Dear Lena,

The light absorbed in one cell of your SiGe nanosheet grating is the light that enters the cell and does not leave it. With two simplifying suppositions, this account estimates how the Ge excitation responds when one condition changes, and it also checks the flux in a field computation for a model grating.

THE QUESTION

Start from a free-standing row of uniform SiGe stripes in vacuum, with pitch p = 60 nm, width w = 30 nm, thickness d = 5 nm and Ge fraction x = 0.3. The beam has a photon energy of 1300 eV and a grazing angle θ = 6 °, measured from the surface. Its plane of incidence is perpendicular to the stripes and its electric field is parallel to them. Which way, and by what factor, does the Ge excitation move in each of these cases?

(a) The Ge fraction rises to 0.4.
(b) The grazing angle falls to 4 °.
(c) The pitch rises to 90 nm at fixed stripe width.
(d) The Ge L shell is closed, as when the photon energy steps below the L edge.

Excitation means absorbed photons assigned to an element, per photon incident on the cell. Fluorescence yield and escape of the emitted photons are not part of it.

The permittivity in a stripe is ε = 1 + χ with χ = −ρ + ib. I assume ρ = 0.001 and a linear mixture b = x·b_Ge + (1 − x)·b_Si, with assumed coefficients b_Ge = 0.0008 and b_Si = 0.0001. With the L shell closed, b_Ge is replaced by an assumed remainder b_rest = 0.0002. In every case ρ is held fixed, and in (d) the photon energy step is idealised as having no width, so the wavenumber k₀ is fixed too. The numbers below therefore belong to this model.

THE BALANCE

Time dependence is exp(−iωt), so Im ε > 0 absorbs. Let x also denote the lateral coordinate where it stands in a field or an integral, and let z point downward. Write the field as E = E₀ψ(x,z), where E₀ is the incident amplitude. For a field parallel to the stripes,

∂²ψ/∂x² + ∂²ψ/∂z² + k₀²εψ = 0.

Define the flux J = Im(ψ*∇ψ). Its divergence is Im(ψ*∇²ψ), because |∇ψ|² is real. The wave equation then gives

div J = −k₀² Im ε |ψ|².

Integrate over one cell. The two side faces cancel, since ψ changes by a mere phase factor from one period to the next. Through the top face the downward flux is p k₀ sin θ (1 − ΣRₙ), and through the bottom face it is p k₀ sin θ ΣTₙ. Here Rₙ and Tₙ are the efficiencies of the reflected and transmitted orders, that is, their vertical fluxes divided by the incident one. Hence

A ≡ (k₀/(p sin θ)) ∫ Im ε |E/E₀|² dx dz = 1 − ΣRₙ − ΣTₙ.

The transmitted orders belong in the sum because this cell ends in vacuum below the stripes. If a cell is instead continued into an absorbing substrate until the field has vanished, the bottom flux is zero and the substrate's absorption enters the integral.

Each element's excitation is the same integral with its own part of Im ε. In a uniform stripe that part is a constant share, so

A_Ge = (x b_Ge/b) A and A_Si = ((1 − x) b_Si/b) A.

With a composition profile the share must stay inside the integral, next to the local field. For L-shell vacancies, b_Ge in the numerator is replaced by b_Ge − b_rest.

FIRST BY REASONING

Suppose that |ψ|² is uniform across the cell at each depth and that all flux stays in the forward wave. The balance for a thin slice then reads

d|ψ|²/dz = −(α/d)|ψ|², with α = k₀ b w d/(p sin θ).

With |ψ|² = 1 at the top, integration over the thickness gives the estimate A ≈ 1 − exp(−α). At the start α = 0.0488. The mean intensity in the stripe is then (1 − exp(−α))/α, which falls as α grows: stronger absorption dims the field that feeds it.

(a) More Ge: up. At fixed field the Ge excitation would grow by the ratio of the Ge fractions, 1.333. The field dims, so the factor is smaller: 1.326. The Si excitation falls twice over, through fewer Si atoms and through a dimmer field. Its estimated factor is 0.8525.

(b) Smaller angle: up. The same beam flux is spread over a longer footprint, so a cell receives less of it, and α grows as 1/sin θ. The ratio of the sines is 1.498; with dimming the estimate is 1.481.

(c) Larger pitch: down. More of the incident light meets the gaps. The ratio of the pitches gives 0.6667, and the weaker dimming raises this to 0.6721.

(d) L shell closed: the L-shell excitation drops to zero, and the total Ge excitation falls by the estimated factor 0.2535. The Si excitation goes up, by the factor 1.014, although the Si content and its absorption coefficient are unchanged. Ge now takes less of the light.

THEN BY CALCULATION

Now drop both suppositions of the estimate. Put ζ = k₀z, τ = k₀d, γ = 2π/(k₀p), f = w/p, and expand

ψ = Σ aₙ(ζ) exp[ik₀(cos θ + nγ)x], n = −2, …, 2.

With uₙ = 1 − (cos θ + nγ)² and D = diag(uₙ), projection of the wave equation on these orders gives

a″ = −(D + χC)a,
Cₙₘ = sin(π(n − m)f)/(π(n − m)), Cₙₙ = f.

For the column s = (a, a′) this reads s′ = Ms, where M has the block rows (0, 1) and (−D − χC, 0). The field is carried through the layer by P = exp(Mτ).

Let K = diag(vₙ), with vₙ = √uₙ and Im vₙ ≥ 0, and let e have the entry 1 at n = 0 and zeros elsewhere. Continuity of the field and its slope requires

a(0) = e + r, a′(0) = iK(e − r),
a(τ) = t, a′(τ) = iKt.

Write U for the block column (1, iK), V for the block column (1, −iK), and B for the block row (−iK, 1). Then

r = −(BPV)⁻¹BPUe,
t = (1, 0)P(Ue + Vr),

and the efficiencies are Rₙ = |rₙ|² Re vₙ/sin θ and Tₙ = |tₙ|² Re vₙ/sin θ. Evanescent orders have Re vₙ = 0 and carry no flux away.

The absorption integral becomes

A = (b/sin θ) ∫ a†Ca dζ, from 0 to τ.

To evaluate it without using the efficiencies, let Q have the blocks (C, 0) and (0, 0), and let H have the block rows (−M†, Q) and (0, M). If G is the upper right block of exp(Hτ), the integral equals s(0)†P†G s(0).

For the starting grating the two sides of the balance are

from the absorption integral: A = 0.048703
from the outgoing orders: A = 0.048703

Of this, Ge takes 3.77 percent of the incident photons and Si takes 1.10 percent.

The factors by which the total Ge excitation changes are:

(a) more Ge: estimate 1.326, computed 1.325
(b) smaller angle: estimate 1.481, computed 1.536
(c) larger pitch: estimate 0.6721, computed 0.6619
(d) L shell closed: estimate 0.2535, computed 0.2539

All four signs are as predicted, and each factor agrees with its estimate to within one tenth.

In (a) the computed factor stays below the ratio of the Ge fractions, as the dimming argument demands. The Si excitation changes by the factor 0.8520.

In (b) the balance separates geometry from field. The mean of |ψ|² over the stripe is A/α, by the definition of α. It goes from 0.9971 to 1.022. The ratio of these two values, multiplied by the ratio of the sines, is the computed factor.

Grazing angle θ is varied in the plot of the total Ge excitation, with p = 60 nm, w = 30 nm, d = 5 nm, x = 0.3 and the photon energy of 1300 eV held fixed. Both the estimate and the computed excitation rise as the angle falls, and the computed curve pulls away above the estimate toward small angles.

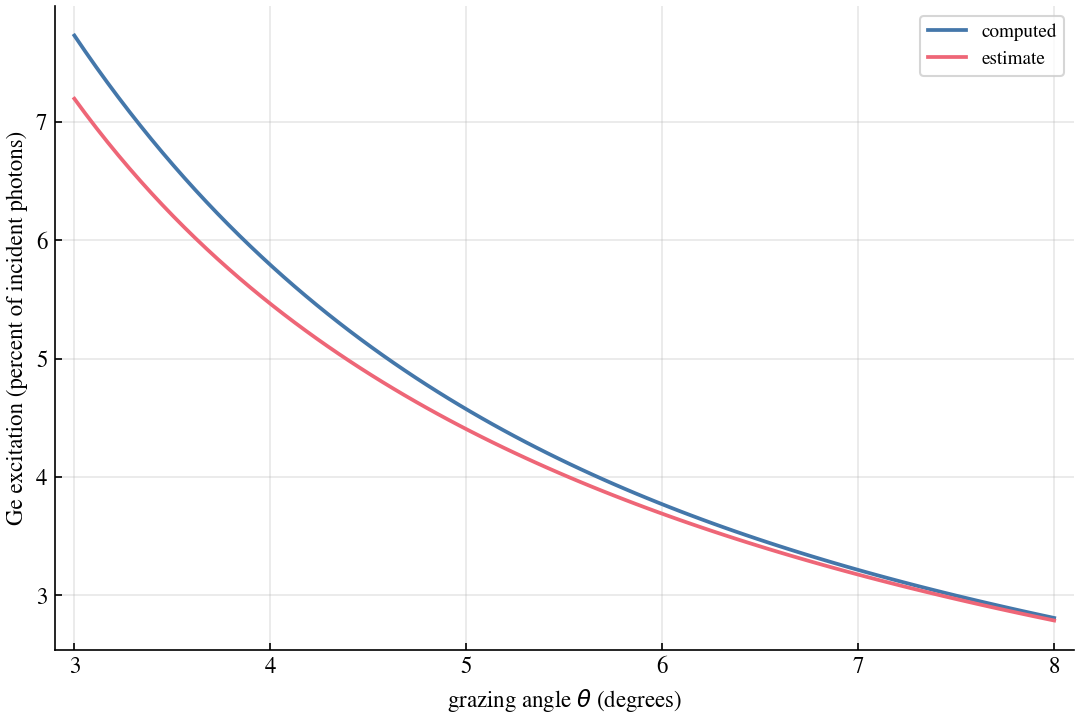

In (c) the excitation is counted per photon incident on a cell, and the larger cell receives more photons. At fixed beam intensity the Ge absorption per stripe is proportional to pA_Ge, and it changes by the factor 0.9928.

In (d) the L-shell excitation before the change is 2.83 percent of the incident photons, and afterwards it is zero. The sum of the outgoing efficiencies rises by 2.80 percentage points. The Si excitation rises by the factor 1.0157. A changed Si signal across the Ge edge is thus no proof, in this model, of a changed Si content.

WHAT THE CHECK CATCHES

Suppose your list of outgoing light keeps the two n = 0 beams and loses all others. Efficiencies cannot be negative, so the right side of the balance then reports too much absorption. For the starting grating the excess is 0.053 percentage points, and the absorption integral exposes it.

Two errors pass unnoticed. First, any division of Im ε among the elements that adds up to the same Im ε leaves A unchanged. A wrong Ge share with a compensating Si share therefore closes the balance.

Second, the balance does not test the number of orders. D is real and diagonal, and C is real and symmetric, so the truncated equations obey

d/dζ Im(a†a′) = −b a†Ca

for any number of orders, and their balance closes as well. The order count needs its own test: with seven orders, n = −3, …, 3, the starting grating gives A = 0.048703, within one percent of the five-order value.

So send me three things with each computed Ge excitation: the absorption integral, the full list of outgoing efficiencies, and the result with two more orders. The first two test the flux, the third tests the truncation, and the element shares have to be checked against the absorption coefficients that you put in.

Jonas